Binomial roughness in lattice kinetic Monte Carlo of ALD: limits and scaling

1. Model and conventions

A lattice kinetic Monte Carlo (KMC) model of atomic layer deposition (ALD) can be checked against a closed-form result when its rules are reduced to four premises:

(a) The film consists of M columns that start from a flat substrate at height zero.
(b) In each cycle a column gains one layer of height h with probability g, or nothing with probability q = 1 − g, where 0 < g < 1. The cap of one layer represents the self-limiting reaction.
(c) The values of g and h are the same for all columns and cycles.
(d) The outcomes are independent between columns and between cycles.

After N cycles a column holds n layers and has height H = nh. Angle brackets denote an average over independent runs. The mean thickness is T = ⟨H⟩, and the root-mean-square (rms) roughness w is defined by w² = ⟨(H − T)²⟩. The complete-monolayer limit is g → 1. In locating crossovers, N is treated as continuous.

2. Mean, roughness and shape

A particular sequence of n gains and N − n misses has probability gⁿq^(N−n). There are C(N,n) = N!/[n!(N − n)!] such sequences, so n follows the binomial distribution C(N,n)gⁿq^(N−n).

The cumulants κⱼ of n are the derivatives at t = 0 of K(t) = ln⟨exp(tn)⟩. The first is the mean and the second is the variance. Independent cycles contribute equal factors to the average, which gives

K(t) = N ln(q + g eᵗ).

Its first derivative is Np, where p = g eᵗ/(q + g eᵗ). Since dp/dt = p(1 − p) and p = g at t = 0, each cumulant follows from the preceding one by differentiating with respect to g, with q = 1 − g, and multiplying by gq:

κ₁ = Ng, κ₂ = Ngq, κ₃ = Ngq(1 − 2g), κ₄ = Ngq(1 − 6gq).

Multiplying the mean and the standard deviation of n by h gives the benchmark:

T = Ngh, w = h√[Ng(1 − g)]. (1)

Write v = Ngq for the variance in units of h². The skewness S = κ₃/v^(3/2) measures the asymmetry of the height distribution, and the excess kurtosis E = κ₄/v² measures how far its fourth moment departs from that of a Gaussian:

S = (1 − 2g)/√v, E = 1/v − 6/N. (2)

3. Dimensional analysis

The parameters N, g and M are pure numbers, and h is the one length in the growth rule. Both T and w must therefore be proportional to h. The column spacing drops out because no rule couples neighbors. For any two distinct columns, independence gives ⟨(Hᵢ − Hⱼ)²⟩ = 2w² at every separation, so the model has no lateral correlation length.

Eliminating N from (1) gives

w² = qhT. (3)

A plot of w² against T is a straight line through the origin with slope qh. The growth exponent β = d ln w/d ln N equals 1/2 for every N and g.

In terms of the growth per cycle G = gh, equation (1) reads w² = NG(h − G). Two simulations fitted to the same G with different layer heights thus have different roughness. Matching the growth per cycle fixes the product gh, and the roughness at known N then separates the factors: h = G + w²/(NG) and g = G/h.

4. Small and large reaction probability

The roughness is unchanged when g and q are exchanged. Expanding √(1 − g) or √(1 − q) gives the two ends of the range:

w = h√(Ng) [1 − g/2 + O(g²)] for g ≪ 1,

w = h√(Nq) [1 − q/2 + O(q²)] for q ≪ 1. (4)

At small g the roughness counts rare gains, and at small q it counts rare misses. The two leading terms cross at g = 1/2, where each exceeds the true value by a factor √2. With g = 1/2 + δ, the product gq is 1/4 − δ², so

w = (h√N/2) [1 − 2δ² + O(δ⁴)].

The crossover is therefore also the maximum: no choice of g gives a roughness above h√N/2.

Near the complete monolayer, the thickness deficit Nh − T = Nqh is linear in q, while w varies as √q. Reducing q by a factor of four divides the deficit by four but, to leading order, halves the roughness.

5. Few and many cycles near the complete monolayer

Let m = N − n be the number of layers a column has missed. Its mean is λ = Nq, and its distribution is

P(m) = C(N,m)(λ/N)ᵐ(1 − λ/N)^(N−m).

Take N large at fixed λ and m. The two factors that depend on N expand as

N!/[(N − m)! Nᵐ] = 1 − m(m − 1)/(2N) + O(1/N²),

(1 − λ/N)^(N−m) = exp(−λ) [1 + (mλ − λ²/2)/N + O(1/N²)].

Their product gives a Poisson distribution and its leading correction:

P(m) = [exp(−λ) λᵐ/m!] {1 + [m − (m − λ)²]/(2N) + O(1/N²)}. (5)

To leading order, N and q act through the single combination λ. A value of g close to 1 therefore does not by itself imply a flat film.

For λ ≪ 1, the fraction of columns that have missed nothing is P(0) = gᴺ = 1 − λ + O(λ²). The fraction with one miss is λ + O(λ²), and the fraction with two or more is N(N − 1)q²/2 + O(λ³). The surface is a terrace at height Nh with sparse pits one layer deep. The roughness, close to h√λ, then measures the area fraction of the pits.

The ratio P(1)/P(0) equals Nq/g. The top terrace ceases to be the most populated level beyond

N× = g/q = 1/q − 1. (6)

At this crossover, (1) gives w = gh, close to one layer height.

For v ≫ 1, use the standardized height z = (H − T)/w. Its cumulant generating function is

ln⟨exp(tz)⟩ = t²/2 + St³/6 + Et⁴/24 + …

By the recursion of section 2, every κⱼ with j ≥ 2 is v times a polynomial in g. The cumulants of z with j ≥ 3 are therefore bounded by constants times v^(1−j/2) and vanish as v grows, so the distribution tends to a Gaussian. For small q the leading correction is the skewness,

S = −λ^(−1/2) [1 − 3q/2 + O(q²)].

The negative sign means a tail toward thin columns. Bringing |S| below a tolerance S₀ requires N > (1 − 2g)²/(gqS₀²). The shape of the distribution changes across N×, while β stays at 1/2.

Exchanging gains and misses gives the case of small g. The film starts as sparse one-layer columns on a bare substrate, and the bare level ceases to be the most populated at N = q/g. The relative roughness w/T = √[q/(Ng)] falls through 1 at the same point.

6. Small and large dose

To connect g with a KMC rate, assume that each column has one site, which reacts irreversibly at a constant rate r during a precursor pulse of duration τ. Assume also that the coreactant step completes each reacted layer and restores the site. The probability of remaining unreacted obeys dq/dτ = −rq, so q = exp(−D), with the dimensionless dose D = rτ. Equation (1) becomes

w² = Nh² [exp(−D) − exp(−2D)].

Its limits are

w = h√(ND) [1 − 3D/4 + O(D²)] for D ≪ 1,

w = h√N exp(−D/2) [1 − exp(−D)/2 + …] for D ≫ 1.

The maximum, g = 1/2, lies at D = ln 2. Deep in saturation, each added dose of 2 ln 2 halves the roughness to leading order. Condition (6) becomes exp(D) − 1 = N, so the top terrace remains the most populated level after N cycles if D exceeds

D× = ln(N + 1). (7)

The dose needed to keep that terrace dominant grows logarithmically with the cycle count.

7. Small and large lattices

A single run supplies a lattice mean Hₘ = (1/M)ΣHᵢ and a mean-square width W² = (1/M)Σ(Hᵢ − Hₘ)². With yᵢ = Hᵢ − T,

W² = (1/M)Σyᵢ² − (Hₘ − T)².

For independent columns Hₘ has variance w²/M. Averaging gives

⟨W²⟩ = (1 − 1/M)w². (8)

The width vanishes for M = 1, and for large M its rms value is w[1 − 1/(2M) + …]. The factor does not contain N, so a finite lattice causes no saturation of roughness with cycle count.

Premise (d) matters here. Suppose a simulator fills a fixed whole number gM of columns, chosen at random afresh in each cycle. Each column is still binomial, but Hₘ = T in every run, and ⟨W²⟩ = w² without the factor in (8).

For independent columns and M ≥ 2, the quantity V = MW²/(M − 1) is an unbiased estimate of w². It can be written

V = (1/M)Σyᵢ² − 2/[M(M − 1)] × Σ′yᵢyⱼ,

where Σ′ runs over the M(M − 1)/2 distinct pairs. The yᵢ are independent with zero mean, so all terms in these sums are mutually uncorrelated. Each square has variance (E + 2)w⁴, and each pair product has variance w⁴. Adding the contributions gives

Var(V)/w⁴ = (E + 2)/M + 2/[M(M − 1)] = 2/(M − 1) + E/M.

To first order in the fluctuation of V, the relative standard deviation of the roughness estimate √V is half that of V:

ε = (1/2)√[2/(M − 1) + E/M]. (9)

This linearization assumes ε ≪ 1. For M ≫ 1, inserting (2) gives

ε ≈ (2M)^(−1/2) [1 + E/4 + …] for v ≫ 1,

ε ≈ (4Mv)^(−1/2) [1 + (1 − 3/N)v + …] for v ≪ 1.

The two contributions are equal at E = 2, or v = N/(2N + 6), which tends to 1/2 for large N. Above this crossover the precision is set by the number of columns. Below it, for small q, the precision is set by Mv ≈ Mλ, the expected number of misses on the whole lattice.

The probability that a run contains no miss at all is g^(NM) = exp[−Mλ(1 + q/2 + …)]. For Mλ ≪ 1, a correct simulator therefore returns zero roughness in most runs. This last crossover lies at q ≈ 1/(NM).

8. Persistent differences between columns

Relax premise (c) by letting each column draw its own probability gᵢ once, independently of the others, from a distribution on the interval from 0 to 1 with mean g and variance s². The mean thickness remains Ngh.

By the law of total variance, the variance of n is the mean of Ngᵢ(1 − gᵢ) plus the variance of Ngᵢ. These are N(gq − s²) and N²s², so the roughness wₛ obeys

wₛ² = h² [Ngq + N(N − 1)s²]. (10)

The added term equals the binomial term at N* = 1 + gq/s². On either side,

wₛ = w [1 + (N − 1)s²/(2gq) + …] for N ≪ N*,

wₛ = hNs [1 + (gq − s²)/(2Ns²) + …] for N ≫ N*.

The growth exponent is

β = 1/2 + Ns²/{2[gq + (N − 1)s²]},

which tends to 1 at large N. A persistent spread is thus invisible in the mean thickness but appears in both the roughness and its exponent.

9. Numbers for 1000 cycles

Take N = 1000 cycles on a lattice of M = 10000 columns. Assume a layer height h = 0.25 nm and a miss probability q = 0.01, so that g = 0.99. All results below belong to this model system.

Equation (1) gives T = 247.5 nm and w = 0.7866 nm, a relative roughness of 0.318 %. The leading term of (4) gives 0.7906 nm, and its first correction brings this to 0.7866 nm. The maximum over g is 3.95 nm.

The crossover (6) lies at N× = 99 cycles, so the run ends beyond the terrace regime. The skewness is still −0.311, and reducing its magnitude to 1/10 would take about 9700 cycles.

The table adds three smaller assumed values of q at the same N, M and h.

| q | λ | D | T (nm) | w (nm) | P(0) | S | ε (%) |
|---|---|---|---|---|---|---|---|
| 0.01 | 10 | 4.61 | 247.5000 | 0.787 | 4.32 × 10⁻⁵ | −0.311 | 0.724 |
| 0.001 | 1 | 6.91 | 249.7500 | 0.250 | 0.368 | −0.998 | 0.865 |
| 0.0001 | 0.100 | 9.21 | 249.9750 | 0.0791 | 0.905 | −3.16 | 1.73 |
| 0.00001 | 0.0100 | 11.5 | 249.9975 | 0.0250 | 0.990 | −10.0 | 5.05 |

From the first row to the last, the thickness rises by 1.01 % while the roughness falls by a factor of 31.5. The second row lies close to the crossover dose D× = 6.91. Reaching that dose from the first row takes a pulse 1.50 times as long at the same rate. The last two rows are in the terrace regime, where the relative scatter ε increases as misses become rare. The crossover to runs with no miss lies near q = 1.0 × 10⁻⁷.

For the first row, a simulator that obeys (a) to (d) returns Hₘ with a run-to-run standard deviation w/√M = 0.0079 nm. It returns √V with a standard deviation εw = 0.0057 nm. The relative finite-lattice shift 1/(2M) is 0.0050 %, smaller than ε.

Now assume a persistent spread s = 0.005, with gᵢ equal to g + s or g − s with equal probability. The crossover is N* = 397 cycles, within the run. Equation (10) gives wₛ = 1.48 nm with a final exponent β = 0.858, at unchanged mean thickness. This exceeds the binomial roughness by 120 times the standard deviation εw. Setting the leading correction (N − 1)s²/(2gq) equal to ε gives the spread that shifts the roughness by one standard deviation: s = √[2gqε/(N − 1)] = 3.8 × 10⁻⁴.

The plot below follows the roughness against N on logarithmic axes, with and without the spread s = 0.005, at fixed h = 0.25 nm and q = 0.01. The binomial roughness w keeps the slope β = 1/2 throughout, even where the terrace regime ends at N× = 99. The roughness wₛ stays close to w at first, bends upward around N* = 397, and approaches the line hNs of slope 1.

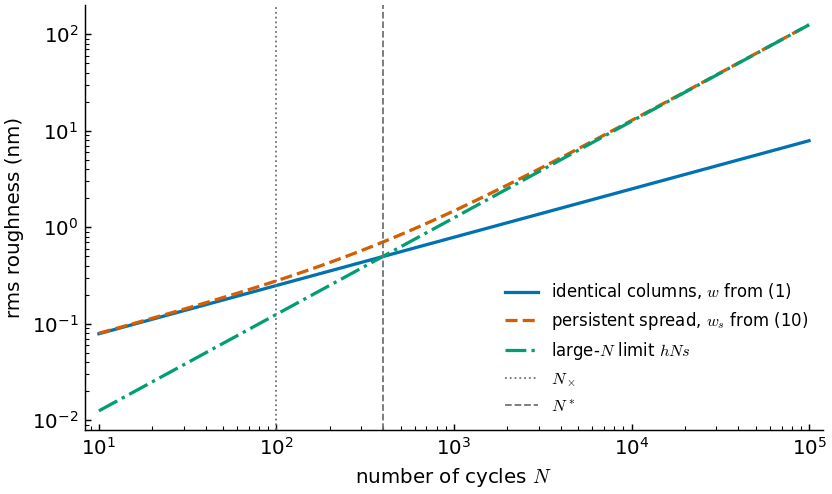

